Dynamic offset of a latch with unequal bitline capacitances

Two bitlines that discharge through identical transistors at equal currents fall at different rates if their capacitances differ. A cross-coupled latch amplifies the voltage difference produced in this way together with the signal. The derivation below finds the initial bitline difference that cancels this effect, which is the equivalent input offset.

1. Premises and conventions

The latch consists of two identical n-channel transistors, M1 and M2, with a common source node at potential Vs. The drain of M1 and the gate of M2 are connected to bitline 1, at potential V1. The drain of M2 and the gate of M1 are connected to bitline 2, at potential V2. The premises are these.

(a) The bitlines have constant capacitances C1 and C2 to fixed potentials. All other capacitances, including that of the source node, are set to zero.

(b) Each drain current is the same smooth, strictly increasing function f of the gate-source voltage, with f′ > 0. Dependence on drain voltage is left out, and the threshold voltage is constant.

(c) From time t = 0 an ideal sink draws the constant current 2I from the source node. No other device conducts.

The mean capacitance and the relative imbalance are

C = (C1 + C2)/2,  dC = C1 − C2,  δ = dC/C.

Thus dC is the full difference between the two sides, and C1 = C(1 + δ/2), C2 = C(1 − δ/2). Since both capacitances are positive, |δ| < 2. The differential voltage is

v = V1 − V2,

with the initial value v₀, which is the signal presented to the latch. The transconductance gm is f′ evaluated at the gate-source voltage for which f = I.

The equivalent input offset v* is defined as the initial value v₀ for which v stays constant during the discharge. Starting values on either side of v* then have to be shown to lead to opposite decisions.

2. The rate equation

By premise (c) and charge conservation at the source node, the two drain currents add up to 2I. They can therefore be written with one unknown i:

I1 = I − i,  I2 = I + i.

Each drain current discharges its own bitline:

C1 dV1/dt = −(I − i),  C2 dV2/dt = −(I + i).

Division by the capacitances and subtraction give

dv/dt = (I + i)/C2 − (I − i)/C1
 = I(1/C2 − 1/C1) + i(1/C1 + 1/C2).

The two brackets are

1/C2 − 1/C1 = (C1 − C2)/(C1C2) = δC/(C1C2),
1/C1 + 1/C2 = (C1 + C2)/(C1C2) = 2C/(C1C2).

With C1C2 = C²(1 − δ²/4), the rate equation becomes

dv/dt = [2/(C(1 − δ²/4))] (i + Iδ/2).  (1)

The term in i is the regenerative action of the latch. The term Iδ/2 is the drive produced by the common discharge current acting on unequal capacitances. It is present even when v = 0 and i = 0.

3. How the current difference depends on v

The gate of M1 is bitline 2 and the gate of M2 is bitline 1, so

VGS1 = V2 − Vs,  VGS2 = V1 − Vs.

Subtraction removes the source potential:

VGS2 − VGS1 = V1 − V2 = v.

Let g be the inverse function of f, so that a drain current J requires the gate-source voltage g(J). Then

v = g(I + i) − g(I − i).  (2)

Because g is strictly increasing, the first term rises with i, and so does the second term with its minus sign. Hence v is a strictly increasing function of i, and i is a strictly increasing function of v. Exchanging i and −i reverses the sign of v, so the relation is odd.

4. The balance point and the decision

The bracket in equation (1) vanishes when

i = −Iδ/2.

This value lies between −I and I because |δ| < 2. The corresponding drain currents are

I1 = I(1 + δ/2),  I2 = I(1 − δ/2),

which are in the ratio C1/C2. Both bitlines then fall at the rate I/C, and their difference is constant. Insertion in equation (2) gives the balance voltage

v* = g(I − Iδ/2) − g(I + Iδ/2).  (3)

Since i increases strictly with v, the bracket in equation (1) is positive for v > v* and negative for v < v*. A difference that starts above v* therefore moves upward, and one that starts below v* moves downward. The balance is unstable, and v* separates the two decisions. This is the property required of an input offset.

The sign follows from equation (3). If bitline 1 has the larger capacitance, δ is positive and v* is negative. The heavier bitline falls more slowly at equal currents, which favours a positive v. It must start lower than the other bitline to compensate.

5. Small imbalance

For small δ, equation (3) is expanded about the current I. The even terms of the Taylor series cancel in the difference:

g(I + i) − g(I − i) = 2g′(I)i + O(i³).

The derivative of an inverse function is the reciprocal of the derivative, so g′(I) = 1/gm. With i = −Iδ/2,

v* = −(I/gm)δ + O(δ³).

The magnitude of the equivalent input offset is therefore, to first order in the imbalance,

|v*| = (I/gm) |dC|/C.  (4)

The absence of a term in δ² follows from the use of the mean capacitance C as the reference. The bitline capacitance enters through the ratio dC/C, and the transistor enters through the ratio I/gm.

6. Square-law devices

For a transistor in saturation with the square law,

f(VGS) = (β/2)(VGS − Vth)²,  VGS > Vth,

where β is the gain factor and Vth the threshold voltage. Let Vov be the overdrive VGS − Vth at the current I. Then

I = βVov²/2,  gm = βVov,  I/gm = Vov/2.

Equation (4) becomes

|v*| = (Vov/2) |dC|/C.  (5)

The complete expression follows from equation (3). A current I(1 ± δ/2) needs the overdrive Vov√(1 ± δ/2), so

v* = −Vov[√(1 + δ/2) − √(1 − δ/2)]
 = −Vov[δ/2 + δ³/64 + …].  (6)

The first term reproduces equation (5), and the next one is smaller by the factor δ²/32.

The saturation condition can be checked in terms of v. Transistor M1 is saturated if its drain-source voltage is at least VGS1 − Vth, that is, if

V1 − Vs ≥ V2 − Vs − Vth, or v ≥ −Vth.

The same condition for M2 is v ≤ Vth. For positive Vth, both transistors are thus saturated while |v| ≤ Vth and both conduct.

7. Weak inversion

In weak inversion, with the drain-source voltage large enough for its influence to be left out,

f(VGS) = I₀ exp[qVGS/(nkT)],

where I₀ is a constant, n the slope factor, q the elementary charge, k the Boltzmann constant and T the absolute temperature. Differentiation gives

gm = qI/(nkT),  I/gm = nkT/q.

Equation (4) becomes

|v*| = n(kT/q) |dC|/C.  (7)

The inverse function is now a logarithm, and equation (3) gives

v* = −n(kT/q) ln[(1 + δ/2)/(1 − δ/2)]
 = −n(kT/q)[δ + δ³/12 + …],

in agreement with equation (7) at first order. This offset does not depend on the discharge current, because gm is proportional to I. In the square-law case, by contrast, Vov = √(2I/β), and the offset grows as the square root of the discharge current.

8. Growth from the balance point

The time course shows in which sense the offset is equivalent to an input voltage. For small v, equation (2) gives i = gm v/2 up to terms of third order. With these terms dropped, equation (1) reads

dv/dt = (v − v*)/τ,  (8)

v* = −(I/gm)δ,  τ = C(1 − δ²/4)/gm.

A latch with δ = 0 obeys the same equation with v* = 0. The difference v − v* thus grows like the differential voltage of a balanced latch with the time constant τ and the initial value v₀ − v*. The solution of equation (8) is

v(t) = v* + (v₀ − v*) exp(t/τ).  (9)

Consider δ > 0 and a signal v₀ between v* and zero. The signal is negative, but it lies above v*, so v rises. It passes through zero at the time

t₀ = τ ln[|v*|/(|v*| − |v₀|)],  (10)

after which the latch amplifies a difference of the wrong sign. Signals of this sign are read correctly during a sustained discharge if |v₀| > |v*|.

The reversal needs a certain fall of the bitlines. Define the capacitance-weighted mean potential

Vm = (C1V1 + C2V2)/(C1 + C2).

Addition of the two discharge equations gives dVm/dt = −2I/(2C) = −I/C, whatever the value of i. Up to the reversal, Vm therefore falls by

ΔV = It₀/C = (I/gm)(1 − δ²/4) ln[|v*|/(|v*| − |v₀|)].  (11)

The steady discharge has to last for at least this fall if the wrong decision is to develop.

If the discharge is instead stopped at a time t₁ and the sign of v is read at that moment, the dividing signal is found by setting v(t₁) = 0 in equation (9):

v₀ = v*[1 − exp(−t₁/τ)].

Its magnitude is smaller than |v*| and approaches |v*| as t₁/τ increases. Equation (4) is thus the offset for a steady discharge that lasts many time constants.

9. Illustration: a strongly fired latch

A model latch with square-law transistors is fired so that each transistor has an overdrive of 0.5 V at the current I. The following parameters are assumed: bitline capacitances C1 = 50.5 fF and C2 = 49.5 fF, a current I = 20 µA on each side, a threshold voltage of 0.4 V, and an initial mean potential Vm = 1.5 V.

The mean capacitance is 50 fF and the relative imbalance is δ = 2 %. The square law gives gm = 2I/Vov = 80 µA/V, and hence I/gm = 250 mV. Equation (5) yields

|v*| = 5 mV.

Bitline 1 is the heavier one, so v* is negative. The complete square-law expression (6) exceeds the first-order magnitude by the relative amount 1.3 × 10⁻⁵.

Now let bitline 1 start below bitline 2 by an assumed signal of 3 mV. This signal is smaller than the offset, so the latch turns it round. The time constant is τ = 0.625 ns, and equation (10) gives the reversal time t₀ = 0.573 ns. Integration of equation (1) with the full square-law relation between i and v gives 0.573 ns.

The differential voltage v according to equation (9) is plotted against time for four negative initial values, with C1 = 50.5 fF, C2 = 49.5 fF, I = 20 µA and Vov = 0.5 V held fixed. The two curves that start above v* rise through zero, the one with the weaker signal first, while the two that start below v* become steadily more negative.

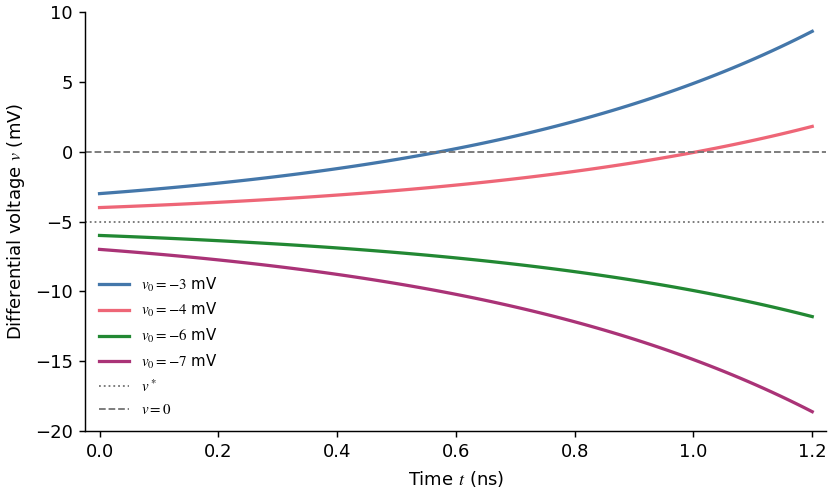

By equation (11), the mean bitline potential falls by 0.229 V up to the reversal. At that moment v = 0 and i = 0, so both gate-source voltages equal Vth + Vov, and the source node is at

Vs = Vm − Vth − Vov = 0.371 V.

This is the lowest source potential reached up to the reversal. Both bitlines fall throughout, and the sum of the two overdrives, Vov[√(1 + i/I) + √(1 − i/I)], rises to its maximum at i = 0; both changes lower Vs. With an ideal sink that works down to zero source potential, the steady discharge assumed in the derivation therefore lasts long enough for the reversal.